Zeta sum rules for degenerate vibrations

A degenerate vibration can carry angular momentum, measured by its Coriolis constant ζ. A single ζ can depend on the force field. The sum of ζ over the modes of a degenerate species follows from the equilibrium geometry and the masses alone. The derivation below writes the sum as a trace and evaluates it by counting atoms.

1. Premises and conventions

The molecule is nonlinear and vibrates harmonically about a stable equilibrium. Its force field has the symmetry of the equilibrium structure. Atom i has mass m_i, equilibrium position r_i = (x_i, y_i, z_i) from the centre of mass, and displacement d_i. Mass-weighted displacements are q_i = √m_i d_i. The z axis is a threefold axis until section 5, and x̂, ŷ, ẑ are unit vectors. I_z is the moment of inertia about z, and I_B is the moment about any perpendicular axis through the centre of mass.

Let l_a and l_b be the orthonormal mass-weighted vectors of a degenerate pair, chosen to transform like x and y under the rotation C by 2π/3 about z. Define

ζ = Σ_i ẑ·(l_ia × l_ib).

If the pair moves as q = Q_a l_a + Q_b l_b, its angular momentum about z is

Σ_i ẑ·(q_i × dq_i/dt) = ζ (Q_a dQ_b/dt − Q_b dQ_a/dt).

2. The sum as a trace

Let Z act on every atom by (Zq)_i = ẑ × q_i. It is real and antisymmetric, so K = iZ is Hermitian. Form l = (l_a + i l_b)/√2. Because l_a·Zl_a = l_b·Zl_b = 0 and l_a·Zl_b = −l_b·Zl_a,

l†Kl = l_b·Zl_a = Σ_i ẑ·(l_ia × l_ib) = ζ.

The rotation gives C x̂ = cos θ x̂ + sin θ ŷ and C ŷ = −sin θ x̂ + cos θ ŷ with θ = 2π/3. Hence Cl = λl with λ = exp(−2πi/3). Each degenerate pair supplies one such vector, and its complex conjugate has eigenvalue λ*.

K commutes with C, since both are built from rotations about the same axis and C exchanges equal atoms. The sum of ζ over the pairs is therefore the trace of K over the vibrational vectors with C = λ. A trace is the same in every orthonormal basis. The vibrational space is the orthogonal complement of translations and rotations, which are fixed by masses and geometry. The force field selects a basis inside this space and leaves the trace unchanged.

3. Evaluation

First take all displacements with C = λ, then subtract translation and rotation. Use three local directions:

e₊ = (x̂ + iŷ)/√2: K = +1, C factor λ
e₋ = (x̂ − iŷ)/√2: K = −1, C factor λ*
ẑ: K = 0, C factor 1

An atom on the axis contributes e₊ alone, hence +1. Three equivalent atoms off the axis contribute one combination with C = λ for each direction: if the direction has C factor μ, the amplitudes on successive atoms are 1, μ/λ, (μ/λ)², and they close because (μ/λ)³ = 1. Their contribution is 1 − 1 + 0 = 0. With n atoms on the axis, the full trace is n.

Translation. The vector with C = λ moves all atoms along e₊, so it contributes +1.

Rotation. The normalised vectors about x and y are √m_i (x̂ × r_i)/√I_B and √m_i (ŷ × r_i)/√I_B. They transform like x and y under C. Since x̂ × r = (0, −z, y) and ŷ × r = (z, 0, −x), the z component of their cross product is z². Thus

ζ_rot = Σ_i m_i z_i²/I_B.

Threefold symmetry gives Σ m_i x_i² = Σ m_i y_i² = I_z/2, so I_B = I_z/2 + Σ m_i z_i² and

ζ_rot = 1 − I_z/(2I_B).

Subtracting both contributions from n gives

Σζ = n − 2 + I_z/(2I_B).

4. Molecules with one threefold axis

CH3X, with X an atom: C and X lie on the axis, n = 2. With I_A = I_z, the E modes obey Σζ = I_A/(2I_B).

Pyramidal XY3: n = 1. With I_C = I_z, the E modes obey Σζ = I_C/(2I_B) − 1.

Planar XY3: all z_i = 0, so I_C = 2I_B and Σζ = 0. There is one out-of-plane displacement with C = λ, and it is the rotation. The vibrations in the sum are therefore the in-plane E′ modes.

Planar X3, such as an equilateral H3+: n = 0 and I_z = 2I_B. The single E′ mode has ζ = −1.

5. Cubic molecules

For a triply degenerate mode, let the partners l_x, l_y, l_z transform like x, y, z under the threefold rotations and the twofold rotations about the cube axes, and let Z_k be the operator Z for axis k. The twofold rotations about the cube axes make l_j·Z_k l_i vanish unless i, j, k are all different. Antisymmetry and the threefold rotations make the remaining elements equal to ζε_ijk, where ε_ijk is the antisymmetric symbol with ε_xyz = 1. This form is unchanged when the axes are rotated, so the same ζ holds about a threefold axis.

Tetrahedral XY4. The characters of all displacements for the classes identity, C3, C2, S4 and σd are 15, 0, −1, −1 and 3. They reduce to A1 + E + T1 + 3T2. Removing translation (T2) and rotation (T1) leaves A1 + E + 2T2. A threefold axis passes through X and one Y, so n = 2, and all moments of inertia are equal. Section 3 gives a total of 1/2 for the E and T2 modes together.

The E mode contributes zero. Twofold rotations about the cube axes leave its vectors unchanged, but for each Z_k one of these rotations reverses the sign of Z_k. Every matrix element of Z_k within E then equals its own negative. Hence Σζ = 1/2 for the T2 modes.

Octahedral XY6. Take x, y, z along the bonds. The x partner of a T1u set is unchanged by the fourfold rotations about x and by the mirror planes containing x, and it changes sign under inversion. Three independent displacements meet these conditions:

(i) X moves along x.
(ii) The two Y atoms on the x axis move equally along x.
(iii) The four other Y atoms move equally along x, each with normalised amplitude 1/2.

The y partners follow by rotation. For set (i), ζ = 1. For set (ii), the x and y partners move different atoms, so ζ = 0. For set (iii), both partners move the two atoms on the z axis, so ζ = 2 × (1/2)(1/2) = 1/2. The T1u modes are orthogonal mixtures of these sets with the same coefficients for every partner, so the sum is preserved. It is 3/2, and removing translation leaves Σζ = 1/2 for the T1u modes.

6. Numerical illustration: a model methyl radical

The model has an assumed planar equilibrium with three equivalent hydrogen atoms. The masses are m_H = 1.008 amu and m_C = 12 amu. Unstrained springs of constant k join C to each H, and springs of constant κk join each pair of H atoms. Two assumed values, κ = 0.02 and κ = 0.2, define two force fields.

Let M = m_C + 3m_H and ρ = M/m_C, and let hydrogen atom j lie at angle φ_j = 2πj/3, with j = 0, 1, 2. The in-plane vibrational space with C = λ has two orthonormal basis vectors:

f₁: C has amplitude −√(3m_H/M) e₊, and each H has √(m_C/(3M)) e₊. Here K = +1.
f₂: C is at rest, and hydrogen j has exp(2iφ_j) e₋/√3. Here K = −1.

The first is orthogonal to translation. For q = a f₁ + b f₂, the stretch of bond j is

exp(iφ_j)(a√ρ + b)/√(6m_H).

Each H–H spring has a squared stretch |b|²/(2m_H). Summing spring constant times squared stretch gives

(k/(2m_H)) [|a√ρ + b|² + 3κ|b|²].

The squared angular frequencies are therefore k/m_H times the eigenvalues of

G = (1/2) [[ρ, √ρ], [√ρ, 1 + 3κ]].

The upper eigenvector is cos α f₁ + sin α f₂, and the lower one is −sin α f₁ + cos α f₂. Since K is +1 on f₁ and −1 on f₂, the two constants are cos 2α and −cos 2α. Diagonalising G gives

ζ_upper = (ρ − 1 − 3κ)/√((ρ − 1 − 3κ)² + 4ρ), ζ_lower = −ζ_upper.

The model values are:

κ = 0.02: ζ_upper = 0.0855, ζ_lower = −0.0855, sum = 0
κ = 0.2: ζ_upper = −0.154, ζ_lower = 0.154, sum = 0

Changing the force field reverses the sign of both constants, while their sum stays at the value required for planar XY3.

Each ζ varies with the force field, whereas the sum of the two stays at zero, as the plot against κ shows for fixed masses m_H = 1.008 amu and m_C = 12 amu. The curves of ζ_upper and ζ_lower are mirror images and cross at κ = (ρ − 1)/3 = 0.0840, where both constants vanish and change sign.

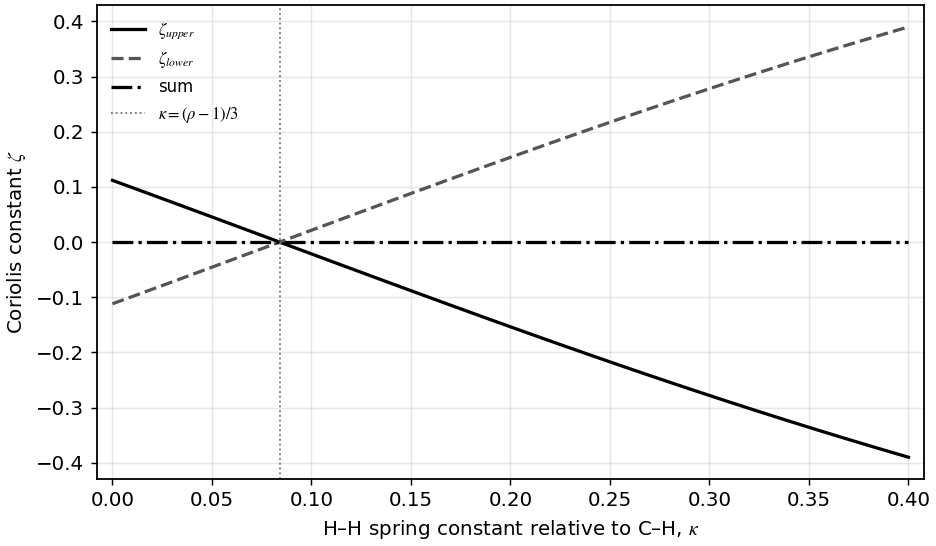

